\section*{Question}

I am modelling a Tb$^{3+}$ dopant in a gate oxide as a $4f^8$ ion on a site of assumed $D_{3d}$ symmetry. My crystal field is written with Wybourne parameters $B^k_q$, but I want to work in the $J=6$ multiplet with Stevens operators and parameters $A_{kq}\langle r^k\rangle$. How do I convert? Where do the factors $2$, $8$, $16$ and the square roots come from, is there a sign for odd $q$, and what becomes of the imaginary part of $B^k_q$? I would also like the factors for $(k,q)=(2,2)$ and $(4,4)$, for sites of other symmetry.

\section*{Answer}

Write $a_{kq}=A_{kq}\langle r^k\rangle$, with a superscript $c$ or $s$ for the coefficient of a cosine-type or sine-type operator. With the conventions below, and for $q\ge0$,
\begin{equation}\label{eq:result}
B^k_q=(-1)^q\rho_{kq}\,\bigl(a^c_{kq}-i\,a^s_{kq}\bigr),
\end{equation}
where $a^s_{k0}=0$ and
\begin{equation}\label{eq:rho}
\begin{array}{c|cccccccc}
(k,q)&(2,0)&(4,0)&(6,0)&(2,2)&(4,3)&(4,4)&(6,3)&(6,6)\\ \hline
\rho_{kq}&2&8&16&\sqrt{\dfrac23}&\dfrac{2}{\sqrt{35}}&\dfrac{8}{\sqrt{70}}&\dfrac{8}{\sqrt{105}}&\dfrac{16}{\sqrt{231}}
\end{array}
\end{equation}
I derive this first by comparing polynomials on the unit sphere, and then from commutators inside one multiplet. Parameters outside these eight pairs and their partners with $-q$ are taken to be zero.

\subsection*{Conventions}

The Wybourne form is a sum over the $4f$ electrons $j$, which share one radial function:
\begin{equation}\label{eq:wyb}
H=\sum_jV(\hat{\mathbf r}_j),\qquad
V=\sum_{k=2,4,6}\sum_{q=-k}^{k}B^k_qC^k_q,\qquad
C^k_q=\sqrt{\frac{4\pi}{2k+1}}\,Y_{kq}.
\end{equation}
The radial average is contained in $B^k_q$. The harmonics carry the Condon--Shortley phase, so $(C^k_q)^*=(-1)^qC^k_{-q}$. A real $V$ then requires $B^k_{-q}=(-1)^q(B^k_q)^*$, and the terms with $q$ and $-q$ are complex conjugates of each other.

Let $\Pi$ project on one multiplet of angular momentum $J$, with $k\le2J$. Set $\hbar=1$, $J_\pm=J_x\pm iJ_y$ and $X=J(J+1)$. The Stevens form is
\begin{equation}\label{eq:stev}
\Pi H\Pi=\sum_k\theta_k\sum_{q\ge0}\bigl(a^c_{kq}O^c_{kq}+a^s_{kq}O^s_{kq}\bigr).
\end{equation}
The Hermitian operators $O^{c,s}_{kq}$ belong to real harmonic polynomials $p^{c,s}_{kq}$ of degree $k$, defined by
\begin{equation}\label{eq:p}
p^c_{kq}+ip^s_{kq}=f_{kq}\,(x+iy)^q,
\end{equation}
with $r^2=x^2+y^2+z^2$ and
\begin{equation}\label{eq:f}
\begin{aligned}
f_{20}&=3z^2-r^2,\qquad f_{40}=35z^4-30z^2r^2+3r^4,\\
f_{60}&=231z^6-315z^4r^2+105z^2r^4-5r^6,\\
f_{43}&=z,\qquad f_{63}=11z^3-3zr^2,\qquad f_{kk}=1.
\end{aligned}
\end{equation}
For $q=0$ there is no sine-type term, and I drop the superscript. The Stevens factor $\theta_k$ is defined by
\begin{equation}\label{eq:theta}
\Pi\sum_jp_{k0}(\hat{\mathbf r}_j)\,\Pi=\theta_kO_{k0}.
\end{equation}
Each route specifies the operators $O_{kq}$ in its own way, and the two specifications are shown afterwards to agree.

\subsection*{Route 1: polynomials on the sphere}

\textbf{Harmonics in Cartesian form.} On the unit sphere and for $q\ge0$,
\begin{equation}\label{eq:leg}
C^k_q=(-1)^q\sqrt{\frac{(k-q)!}{(k+q)!}}\;(x+iy)^q\,P_k^{(q)}(z),
\end{equation}
where $P_k^{(q)}$ is the $q$th derivative of the Legendre polynomial. At $r=1$ we have $P_2=f_{20}/2$, $P_4=f_{40}/8$ and $P_6=f_{60}/16$. Differentiation gives
\begin{equation}
\begin{aligned}
P_2^{(2)}&=3,\qquad P_4^{(3)}=105z,\qquad P_4^{(4)}=105,\\
P_6^{(3)}&=\tfrac{315}{2}\,(11z^3-3z),\qquad P_6^{(6)}=11!!\,.
\end{aligned}
\end{equation}
Each of these is a multiple of the corresponding $f_{kq}$. Equation \eqref{eq:leg} therefore becomes
\begin{equation}\label{eq:N}
r^kC^k_q=(-1)^qN_{kq}\,\bigl(p^c_{kq}+ip^s_{kq}\bigr),
\end{equation}
with $N_{20}=1/2$, $N_{40}=1/8$, $N_{60}=1/16$ and
\begin{equation}\label{eq:Nval}
\begin{aligned}
N_{22}&=\frac{3}{\sqrt{4!}}=\frac{\sqrt6}{4},&
N_{43}&=\frac{105}{\sqrt{7!}}=\frac{\sqrt{35}}{4},&
N_{44}&=\frac{105}{\sqrt{8!}}=\frac{\sqrt{70}}{16},\\
N_{63}&=\frac{315}{2}\sqrt{\frac{3!}{9!}}=\frac{\sqrt{105}}{16},&
N_{66}&=\frac{11!!}{\sqrt{12!}}=\frac{\sqrt{231}}{32}.
\end{aligned}
\end{equation}

\textbf{Pairing $q$ with $-q$.} For $q>0$ the two conjugate terms of $V$ add up, on the unit sphere, to
\begin{equation}
2\,\mathrm{Re}\bigl(B^k_qC^k_q\bigr)=2(-1)^qN_{kq}\bigl(p^c_{kq}\,\mathrm{Re}\,B^k_q-p^s_{kq}\,\mathrm{Im}\,B^k_q\bigr).
\end{equation}
The term with $q=0$ has no partner and equals $N_{k0}B^k_0\,p_{k0}$. Hence $V=\sum_{k,\,q\ge0}(a^c_{kq}p^c_{kq}+a^s_{kq}p^s_{kq})$, where
\begin{equation}\label{eq:a}
\begin{aligned}
a_{k0}&=N_{k0}B^k_0,\\
a^c_{kq}&=2(-1)^qN_{kq}\,\mathrm{Re}\,B^k_q,\qquad
a^s_{kq}=-2(-1)^qN_{kq}\,\mathrm{Im}\,B^k_q\qquad(q>0).
\end{aligned}
\end{equation}

\textbf{From polynomials to operators.} It remains to show that these coefficients are the ones in \eqref{eq:stev}. Let $\mathcal S$ be the linear map that replaces each monomial in $x,y,z$ by the average over all orderings of the corresponding product of $J_x,J_y,J_z$. In this route the Stevens operators are $O^{c,s}_{kq}=\mathcal S(p^{c,s}_{kq})$.

Because $\mathbf J$ rotates like $\mathbf r$, the map $\mathcal S$ commutes with rotations, and $\mathcal S(r^kC^k_q)$ is a tensor operator of rank $k$. Its top component is proportional to $J_+^k$, which is nonzero for $k\le2J$. By the Wigner--Eckart theorem, $\Pi\sum_jC^k_q(\hat{\mathbf r}_j)\Pi$ is a multiple of this tensor, with one constant for all $q$. The polynomials $p^{c,s}_{kq}$ are linear combinations of $r^kC^k_{\pm q}$ and share that constant, which \eqref{eq:theta} identifies as $\theta_k$:
\begin{equation}
\Pi\sum_jp^{c,s}_{kq}(\hat{\mathbf r}_j)\,\Pi=\theta_kO^{c,s}_{kq}.
\end{equation}
Projecting $H$ thus gives \eqref{eq:stev} with the coefficients \eqref{eq:a}. Solving for $B^k_q$ gives \eqref{eq:result}, with $\rho_{k0}=1/N_{k0}$ and $\rho_{kq}=1/(2N_{kq})$ for $q>0$. These are the entries of \eqref{eq:rho}.

\subsection*{Route 2: commutators inside the multiplet}

Here the Stevens operators are specified by explicit expressions,
\begin{equation}\label{eq:W}
W_{kq}=O^c_{kq}+iO^s_{kq}=\tfrac12\bigl[F_{kq}(J_z)\,J_+^q+J_+^q\,F_{kq}(J_z)\bigr],
\end{equation}
where
\begin{equation}\label{eq:F}
\begin{aligned}
F_{20}(m)&=3m^2-X,\\
F_{40}(m)&=35m^4-(30X-25)m^2+3X^2-6X,\\
F_{60}(m)&=231m^6-(315X-735)m^4+(105X^2-525X+294)m^2\\
&\qquad-5X^3+40X^2-60X,\\
F_{43}(m)&=m,\qquad F_{63}(m)=11m^3-(3X+59)m,\qquad F_{kk}=1.
\end{aligned}
\end{equation}
Fix $k$ and put $T_q=\Pi\sum_jC^k_q(\hat{\mathbf r}_j)\Pi$. Since $\Pi$ commutes with $\mathbf J$, these operators inherit the commutators of the harmonics:
\begin{equation}\label{eq:comm}
[J_z,T_q]=qT_q,\qquad [J_\pm,T_q]=\sqrt{(k\mp q)(k\pm q+1)}\;T_{q\pm1}.
\end{equation}

\textbf{The top component.} Let $|m\rangle$ be the eigenstates of $J_z$ in the multiplet. The operator $T_k$ raises $m$ by $k$, so $T_k|m\rangle=t(m)J_+^k|m\rangle$ for some function $t$. The condition $[J_+,T_k]=0$ gives $t(m)=t(m+1)$ for $-J\le m<J-k$. Hence $T_k$ is a multiple of $J_+^k$.

\textbf{Lowering.} Define $U_k=J_+^k$ and $U_{q-1}=[U_q,J_-]$. By \eqref{eq:comm}, $T_{q-1}=-[T_q,J_-]/\sqrt{(k+q)(k-q+1)}$. Each step brings a minus sign and a square root, so
\begin{equation}\label{eq:TU}
T_q=\kappa_k(-1)^q\sqrt{\frac{(k+q)!}{(k-q)!}}\;U_q
\end{equation}
with one constant $\kappa_k$ for all $q$.

To find $U_q$, write $U_q|m\rangle=g_{kq}(\mu)J_+^q|m\rangle$, where $\mu=m+q/2$ is the mean of the initial and final projections. The identities $J_\pm J_\mp=X+\tfrac14-(J_z\mp\tfrac12)^2$ turn the commutator into a recurrence that starts from $g_{kk}=1$:
\begin{equation}\label{eq:rec}
\begin{aligned}
g_{k,q-1}(\mu)&=\Bigl[X+\tfrac14-\bigl(\mu-\tfrac q2\bigr)^2\Bigr]g_{kq}\bigl(\mu-\tfrac12\bigr)\\
&\quad-\Bigl[X+\tfrac14-\bigl(\mu+\tfrac q2\bigr)^2\Bigr]g_{kq}\bigl(\mu+\tfrac12\bigr).
\end{aligned}
\end{equation}
For $k=2$ it gives $g_{21}=4\mu$ and $g_{20}=4F_{20}(\mu)$. For $k=4$ it gives
\begin{equation}
\begin{aligned}
g_{43}&=8\mu,& g_{42}&=8\,(7\mu^2-X+2),\\
g_{41}&=48\,\bigl(7\mu^3-3X\mu+\tfrac{17}{4}\mu\bigr),& g_{40}&=48\,F_{40}(\mu),
\end{aligned}
\end{equation}
and for $k=6$
\begin{equation}
\begin{aligned}
g_{65}&=12\mu,\qquad g_{64}=12\,(11\mu^2-X+6),\\
g_{63}&=5!\,\bigl(11\mu^3-3X\mu+\tfrac{61}{4}\mu\bigr),\\
g_{62}&=3\cdot5!\,\bigl[33\mu^4-(18X-75)\mu^2+X^2-8X+12\bigr],\\
g_{61}&=4\cdot6!\,\bigl[33\mu^5-\bigl(30X-\tfrac{195}{2}\bigr)\mu^3+\bigl(5X^2-\tfrac{65}{2}X+\tfrac{537}{16}\bigr)\mu\bigr],\\
g_{60}&=4\cdot6!\;F_{60}(\mu).
\end{aligned}
\end{equation}

\textbf{Recognising the Stevens operators.} By \eqref{eq:W}, $W_{kq}$ acts on $|m\rangle$ as $J_+^q$ times the mean of $F_{kq}(\mu+q/2)$ and $F_{kq}(\mu-q/2)$. This mean is $\mu$ for $(4,3)$ and $11\mu^3-3X\mu+\tfrac{61}{4}\mu$ for $(6,3)$. Comparison with the lists above shows that $U_q=n_{kq}W_{kq}$, with
\begin{equation}
n_{20}=4,\quad n_{40}=48,\quad n_{60}=4\cdot6!,\quad n_{43}=8,\quad n_{63}=5!,\quad n_{kk}=1.
\end{equation}

\textbf{Fixing the constant.} The polynomial $p_{k0}$ is harmonic and axially symmetric, so it is a multiple $d_k$ of $r^kC^k_0$. At the north pole $C^k_0=1$, and \eqref{eq:f} gives $d_k=2,8,16$ for $k=2,4,6$. Then \eqref{eq:theta} reads $T_0=\theta_kO_{k0}/d_k$, while \eqref{eq:TU} reads $T_0=\kappa_kn_{k0}O_{k0}$. In all three cases $d_kn_{k0}=2^kk!$, so
\begin{equation}\label{eq:TW}
T_q=(-1)^q\,\theta_kN'_{kq}W_{kq},\qquad
N'_{kq}=\frac{n_{kq}}{2^kk!}\sqrt{\frac{(k+q)!}{(k-q)!}}.
\end{equation}

\textbf{Matching.} For $q>0$ the projected Wybourne form contains $B^k_qT_q$ plus its adjoint. The Stevens form contains $\tfrac12\theta_k(a^c_{kq}-ia^s_{kq})W_{kq}$ plus its adjoint. Nonzero tensor components with different $(k,q)$ are linearly independent, so the coefficients of $W_{kq}$ must agree. If $\theta_k\ne0$ it cancels, leaving \eqref{eq:result} with $\rho_{kq}=1/(2N'_{kq})$:
\begin{equation}
\begin{aligned}
\rho_{22}&=\frac{2\cdot2!}{\sqrt{4!}}=\sqrt{\frac23},&
\rho_{43}&=\frac{2^3\,4!}{8\sqrt{7!}}=\frac{2}{\sqrt{35}},&
\rho_{44}&=\frac{2^3\,4!}{\sqrt{8!}}=\frac{8}{\sqrt{70}},\\
\rho_{63}&=\frac{2^5\,6!}{5!}\sqrt{\frac{3!}{9!}}=\frac{8}{\sqrt{105}},&
\rho_{66}&=\frac{2^5\,6!}{\sqrt{12!}}=\frac{16}{\sqrt{231}}.
\end{aligned}
\end{equation}
For $q=0$, matching $B^k_0T_0$ to $\theta_ka_{k0}O_{k0}$ gives $\rho_{k0}=d_k$. This reproduces \eqref{eq:rho} and shows that $N'_{kq}=N_{kq}$.

\subsection*{What each route assumes}

\textbf{Both routes} assume a real one-electron potential, a common radial function, the Condon--Shortley phase and the definition \eqref{eq:theta} of $\theta_k$. Neither uses a coupling scheme or a particular value of $J$, so the factors $\rho_{kq}$ do not depend on the ion.

\textbf{Route 1} assumes the Legendre form \eqref{eq:leg}, which supplies the sign $(-1)^q$, and the normalisation \eqref{eq:f} of every polynomial. Its relations \eqref{eq:a} follow from an identity between functions, before any multiplet is chosen, and they hold even if $\theta_k=0$. The passage to operators adds the symmetrisation rule and the Wigner--Eckart theorem within one multiplet with $k\le2J$.

\textbf{Route 2} assumes the commutators \eqref{eq:comm}, whose positive square roots lead to the sign $(-1)^q$, and the operator expressions \eqref{eq:F}. It takes the scale of each rank from the value of $p_{k0}$ at the pole and uses no explicit harmonic with $q\ne0$. The argument for the top component replaces the Wigner--Eckart theorem. This route works within one multiplet from the start, and it needs both $k\le2J$ and $\theta_k\ne0$.

The two specifications of the operators agree for the following reason. The operators $\mathcal S(r^kC^k_q)$ obey \eqref{eq:comm}, so route 2 makes them $(-1)^qN'_{kq}W_{kq}$ times a constant independent of $q$. By \eqref{eq:N} and $N'_{kq}=N_{kq}$, the operator $\mathcal S(p^c_{kq}+ip^s_{kq})$ is that constant times $W_{kq}$. The constant is $1$, because both operators equal $J_+^k$ at $q=k$.

\subsection*{Your $D_{3d}$ ion}

Take $z$ along the threefold axis and $y$ along a twofold axis. The threefold rotation restricts $q$ to multiples of $3$. The twofold rotation combined with inversion is the reflection $y\to-y$, under which $p^s_{kq}$ is odd, so every $a^s_{kq}$ vanishes. Six real parameters remain. For the assumed model values in the first row, \eqref{eq:result} gives the second:
\begin{equation}
\begin{array}{c|cccccc}
(k,q)&(2,0)&(4,0)&(4,3)&(6,0)&(6,3)&(6,6)\\ \hline
B^k_q\ (\mathrm{meV})& 50 & 300 & 100 & 60 & -80 & 100 \\
a^c_{kq}\ (\mathrm{meV})& 25 & 37.5 & -296 & 3.75 & 102 & 95.0
\end{array}
\end{equation}

Assume an isolated Russell--Saunders multiplet with $L=S=3$ and $J=6$. Its state $m=6$ is a single determinant, with seven spin-up electrons and one spin-down electron in the orbital $m_l=3$. The seven form a spherical shell and contribute nothing for $k>0$. The eighth has the normalised distribution $\tfrac{35}{32}(1-z^2)^3$ in $z$ on the unit sphere. The expectation value of \eqref{eq:theta} in this state, with $X=42$, gives
\begin{equation}
\theta_k=\frac{d_k}{F_{k0}(6)}\,\frac{35}{32}\int_{-1}^{1}(1-z^2)^3P_k(z)\,dz,
\end{equation}
so that $10^2\theta_2=-1.01$, $10^4\theta_4=1.22$ and $10^6\theta_6=-1.12$. Diagonalising the $13\times13$ matrix \eqref{eq:stev} then gives this model a total splitting of 65.7 meV.

A rotation by $\pi$ about $z$ multiplies $O^{c,s}_{kq}$ by $(-1)^q$. Dropping the sign in \eqref{eq:result} from both $q=3$ terms therefore leaves the energies unchanged and describes the same field with $x$ and $y$ reversed. Dropping it from the $(4,3)$ term alone changes the spectrum, and the total splitting becomes 68.4 meV.

The effect of dropping the sign $(-1)^q$ is already visible in the potential $V=\sum a^c_{kq}p^c_{kq}$, plotted here for the tabulated parameters along the meridian $x=\sin\vartheta$, $y=0$, $z=\cos\vartheta$. Dropping it from both $q=3$ terms only mirrors the correct curve, $\vartheta\to-\vartheta$, as the rotation by $\pi$ about $z$ requires. Dropping it from the $(4,3)$ term alone gives a curve of different shape, and hence a different field.

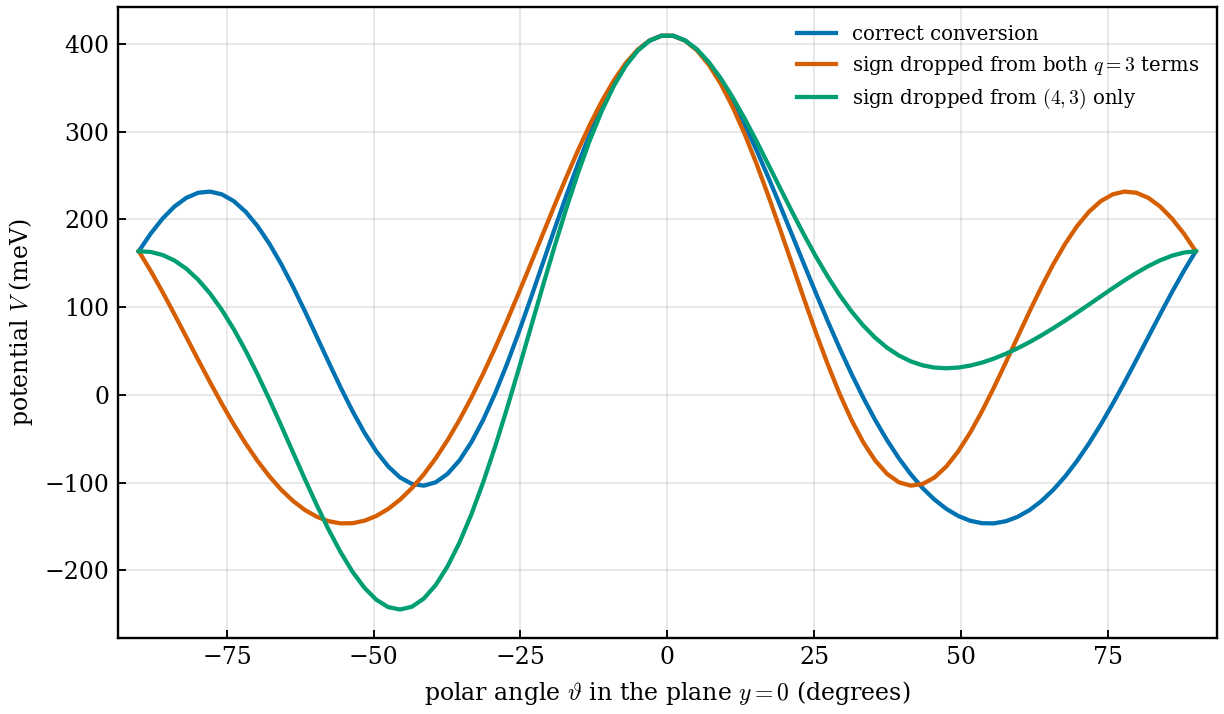

Imaginary parts appear if you put the twofold axis along $x$ instead. With $x'=y$ and $y'=-x$ we have $x+iy=i(x'+iy')$, so the parameters in the new frame are $i^qB^k_q$. Those with $q=3$ are now purely imaginary, and the one with $q=6$ changes sign. By \eqref{eq:result}, the tabulated $a^c_{43}$ and $a^c_{63}$ then multiply the sine-type operators $O^s_{43}$ and $O^s_{63}$, while $-a^c_{66}$ multiplies $O^c_{66}$.